Nilufar and Tevita want to fit tunnel-junction conductance $G(V)$ with the Brinkman–Dynes–Rowell parabola, and must choose a bias window. They test the formula against the full zero-temperature WKB current through a model trapezoidal barrier, with no prefactor from the interfaces.

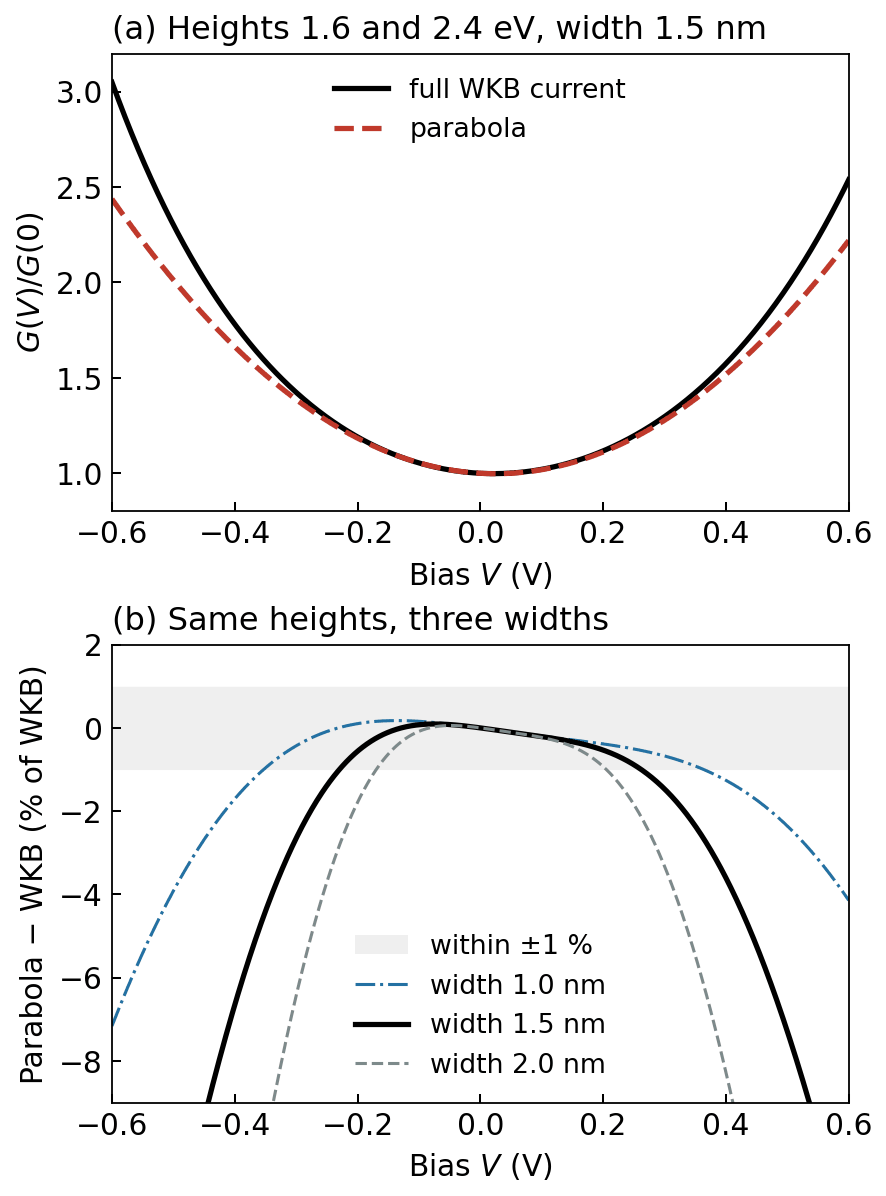

**Tevita:** In (a) the red parabola peels away from the black curve once the bias stops being small against the 2 eV mean barrier height. So the heights fix the window, and one window serves every junction with these heights.

**Nilufar:** I think the width matters just as much. Transmission grows with electron energy roughly as $e^{c\varepsilon}$, with $c$ proportional to width over the square root of the mean height. So the natural unit for $eV$ is $1/c$, which is about 0.18 eV at 1.5 nm and shrinks as the barrier thickens.

**Tevita:** Both readings fit panel (a).

**Nilufar:** But not (b). The heights are the same for all three curves there. Look at where each one drops out of the grey band on the left.

**Tevita:** Three different places, and the thickest barrier goes first. Then height alone can't set the window. Is there a rule?

**Nilufar:** For equal heights and a thick barrier, $G(V)/G(0)\approx\cosh(ceV/2)$. The parabola keeps the terms up to $V^2$, and the first one it drops is positive, so it ends up too low on both sides. The error depends on $cV$, so the limit should go as one over the width. Black exits at about −0.23 V. Scale that to the other two widths and check.

**Tevita:** $0.23\times1.5/2.0\approx0.17$ V for the grey dashed curve, and $0.23\times1.5/1.0\approx0.35$ V for the blue. Both exits are where they should be. On the right, though, the limit shrinks more slowly than that.

**Nilufar:** Yes, the heights are unequal, so the two polarities differ. I'd let the left side decide.

**Tevita:** Then for 1 % agreement with this model, we fit within ±0.2 V at 1.5 nm, and within ±0.15 V at 2.0 nm.